MELTING AND TRANSITION POINTS OF A METASTABLE SOLID FROM LINEAR LATTICE STABILITIES

QUESTION

A pure substance at fixed pressure has two solid phases, α and β, and a liquid, L. Relative to α, the molar Gibbs energies are

  G(L) − G(α) = H1 − T S1
  G(β) − G(α) = H2 − T S2

(a) State when these linear forms hold.
(b) Find G(L) − G(β) and show that the three lattice stabilities sum to zero around the cycle.
(c) Find the melting points of α and β and the α/β transition point.
(d) Show that β melts below α if α is the stable solid at its own melting point.
(e) Decide which of the three two-phase equilibria are stable and which are metastable, and order their temperatures.
(f) Evaluate the result for a model metal line with a bcc phase α and an fcc phase β.

PREMISES AND CONVENTIONS

T is the absolute temperature. All energies and entropies are per mole of atoms. A lattice stability is the difference of the molar Gibbs energies of two phases of the same pure substance at the same T and pressure. The phase written first is the one from which the other is subtracted.

P1. Each phase has its own smooth function G(T) on a temperature interval I, also where another phase has a lower G. Every temperature used below lies in I. Interface and strain energies are left out of G.

P2. At each T in I the three phases have the same molar heat capacity at constant pressure.

P3. The liquid has a larger molar enthalpy and a larger molar entropy than either solid. In symbols: H1 > 0, S1 > 0, H1 > H2 and S1 > S2.

P4. At the melting point of α, G(β) > G(α).

At fixed T and pressure the stable phase is the one with the lowest G. Two phases of a pure substance are in equilibrium with each other where their G values are equal. That equilibrium is called metastable if the third phase has a lower G at the same temperature.

SOLUTION

(a) The linear forms

For any two phases let ΔG, ΔH, ΔS and ΔCp be the differences of molar Gibbs energy, enthalpy, entropy and heat capacity. The definition G = H − TS gives

  ΔG = ΔH − T ΔS.

At constant pressure

  d(ΔH)/dT = ΔCp,  d(ΔS)/dT = ΔCp/T.

By P2, ΔCp = 0 throughout I, so ΔH and ΔS are constants there. Each lattice stability is therefore a straight line in T, with intercept ΔH and slope −ΔS. Thus H1 and S1 are the enthalpy and entropy of melting of α, while H2 and S2 are the enthalpy and entropy of β minus those of α. The signs of H2 and S2 are left open.

(b) The third lattice stability and the cycle

Subtract the second given line from the first. G(α) cancels:

  G(L) − G(β) = [G(L) − G(α)] − [G(β) − G(α)]
              = (H1 − H2) − T (S1 − S2).     (1)

Now go around the cycle α → β → L → α and add the change of G on each step:

  [G(β) − G(α)] + [G(L) − G(β)] + [G(α) − G(L)] = 0.     (2)

Each G occurs once with a plus sign and once with a minus sign, so the sum vanishes at every T in I. The last term is α minus liquid, the negative of the first given line.

Equation (2) restricts the coefficients. Suppose the third line were written with separate coefficients, G(L) − G(β) = H3 − T S3. Then (2) requires

  (H2 + H3 − H1) − T (S2 + S3 − S1) = 0  for all T in I.

A linear function that vanishes throughout an interval has zero intercept and zero slope. Hence H3 = H1 − H2 and S3 = S1 − S2. Of the six coefficients in three lines, four are free.

(c) The three crossing temperatures

Melting of α: H1 − T S1 = 0. Since S1 > 0,

  Tm(α) = H1/S1.     (3)

Melting of β: set (1) to zero. Since S1 − S2 > 0 by P3, division is allowed:

  Tm(β) = (H1 − H2)/(S1 − S2).     (4)

By P3 the numerator is positive too, so Tm(β) is a positive temperature. The slope of (1) is −(S1 − S2) < 0. Hence β has a lower G than the liquid below Tm(β) and a higher one above it. On heating, the crossing is therefore one from β to liquid.

Transition between the solids: H2 − T S2 = 0. If S2 ≠ 0 and H2/S2 > 0,

  T0 = H2/S2.     (5)

If S2 = 0, P4 gives H2 > 0; the lines of the two solids are then parallel and have no crossing.

(d) β melts below α

Subtract (4) from Tm(α) and use a common denominator:

  Tm(α) − Tm(β) = [Tm(α) S1 − Tm(α) S2 − H1 + H2]/(S1 − S2).

By (3), Tm(α) S1 = H1. These two terms cancel, leaving

  Tm(α) − Tm(β) = [H2 − Tm(α) S2]/(S1 − S2).     (6)

The numerator is G(β) − G(α) at Tm(α). It is positive by P4. The denominator is the entropy of melting of β, which is positive by P3. Therefore

  Tm(β) < Tm(α).

The same conclusion follows from the energies directly. At Tm(α) the liquid and α have equal G, and β lies above both. The liquid is thus already lower than β at this temperature. Because G(L) − G(β) falls with rising T, its zero must lie at a lower temperature.

Both inequalities are needed. P4 fixes the sign of the numerator in (6), and S1 > S2 fixes the sign of the denominator.

(e) Stability and order of the crossings

Melting of α. At Tm(α), phases α and L have equal G and β lies higher by P4. This equilibrium is stable.

Melting of β. From (3), the first given line can be written as

  G(L) − G(α) = S1 [Tm(α) − T].     (7)

At T = Tm(β) the right side is positive by part (d). The liquid has the same G as β there, so α lies below both. The melting of β is a metastable equilibrium, reached on heating β if α does not form.

Transition between the solids. When T0 exists, insert H2 = S2 T0 into the numerator of (6). P4 becomes

  S2 [T0 − Tm(α)] > 0.     (8)

There are two cases.

Case 1: S2 < 0. Then (8) requires T0 < Tm(α). Equation (7) is positive at T0, so the liquid lies above both solids and the solid-solid transition is stable. Since G(β) − G(α) has the positive slope −S2, β is the lower solid below T0 and α is the lower solid above it.

Case 2: 0 < S2 < S1. Then (8) requires T0 > Tm(α). Equation (7) is negative at T0, so the liquid lies below both solids and the solid-solid transition is metastable.

For the order of all three temperatures, replace H1 by S1 Tm(α) and H2 by S2 T0 in (4):

  (S1 − S2) Tm(β) = S1 Tm(α) − S2 T0.     (9)

In case 1 put s = −S2 > 0. Then

  Tm(β) = [S1 Tm(α) + s T0]/(S1 + s).     (10)

This is a weighted mean with positive weights. It lies between its two members:

  T0 < Tm(β) < Tm(α).

Subtracting (10) from Tm(α), and T0 from (10), gives

  Tm(α) − Tm(β) = s [Tm(α) − T0]/(S1 + s)
  Tm(β) − T0 = S1 [Tm(α) − T0]/(S1 + s).

Their quotient is a lever rule on the temperature axis:

  [Tm(α) − Tm(β)]/[Tm(β) − T0] = s/S1.     (11)

A small entropy difference between the solids, compared with the entropy of melting of α, thus places the melting point of β close to that of α.

In case 2, parts (d) and (8) give the order Tm(β) < Tm(α) < T0.

(f) Numerical illustration

Take a model metal line that obeys P1 to P3. Its bcc phase α melts at the given temperature Tm(α) = 1811 K. Three further parameters are assumed:

  fcc-to-bcc transition temperature: T0 = 1670 K
  enthalpy of melting of α: H1 = 14 kJ/mol
  enthalpy absorbed when β turns into α: q = 0.8 kJ/mol

The last entry needs care with its sign. The enthalpy q is that of α minus that of β, whereas H2 is that of β minus that of α. Hence H2 = −q.

Step 1: entropies. From (3) and (5),

  S1 = H1/Tm(α) = 7.73 J/(mol K)
  S2 = −q/T0 = −0.479 J/(mol K).

S2 is negative and T0 is below Tm(α), so this is case 1 and P4 is satisfied.

Step 2: melting of β. The differences in (4) are

  H1 − H2 = 14.8 kJ/mol
  S1 − S2 = 8.21 J/(mol K).

Their quotient is

  Tm(β) = 1802.8 K.

The fcc phase of the model therefore melts 8.2 K below the bcc phase.

Step 3: check by (6). At Tm(α),

  G(β) − G(α) = H2 − Tm(α) S2 = 67.5 J/mol.

Division by S1 − S2 gives 8.2 K, in agreement with step 2.

Step 4: check of the cycle. At each crossing one lattice stability is zero, and the other two terms of (2) must be equal and opposite. In J/mol:

  At T0:
    G(β) − G(α) = 0
    G(L) − G(β) = 1090
    G(α) − G(L) = −1090

  At Tm(β):
    G(β) − G(α) = 63.6
    G(L) − G(β) = 0
    G(α) − G(L) = −63.6

  At Tm(α):
    G(β) − G(α) = 67.5
    G(L) − G(β) = −67.5
    G(α) − G(L) = 0

Each group sums to zero. The middle group also shows that α has the lowest Gibbs energy where β and liquid coexist.

The plot below shows the Gibbs energies of β and liquid relative to α near the two melting points, for Tm(α) = 1811 K, T0 = 1670 K, H1 = 14 kJ/mol and q = 0.8 kJ/mol. The liquid line meets the β line above the α line, so the melting of β is metastable. It reaches the α line only at the higher temperature Tm(α), where the β line lies above both.

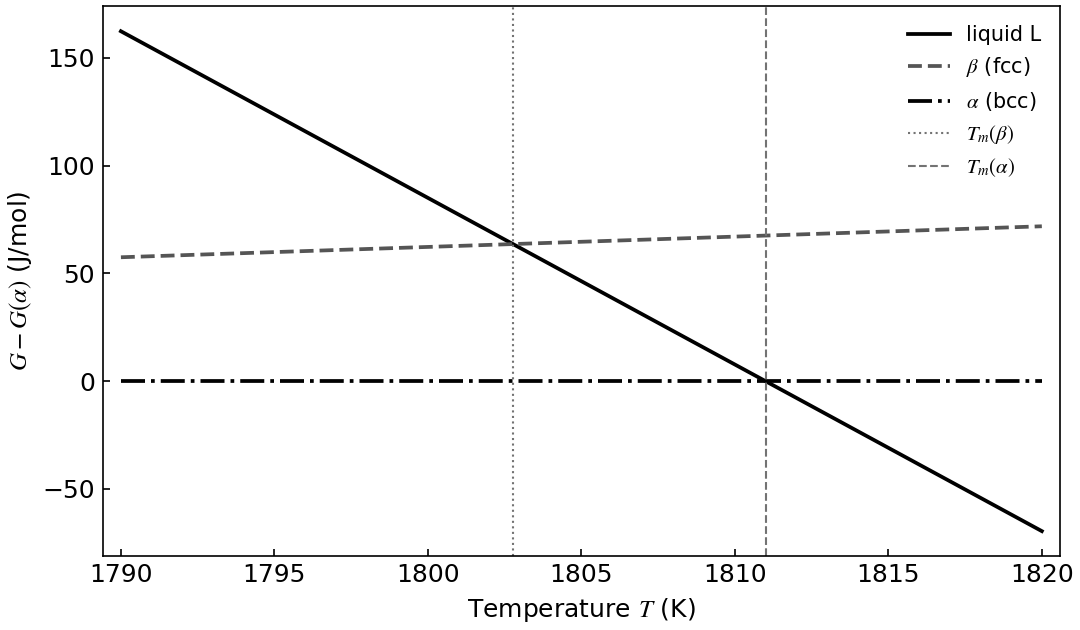

RESULT

Under P1 to P4,

  Tm(β) = (H1 − H2)/(S1 − S2) < Tm(α) = H1/S1.

For the model metal line, the stable fcc-to-bcc transition lies at 1670 K, the metastable melting of fcc at 1802.8 K, and the stable melting of bcc at 1811 K.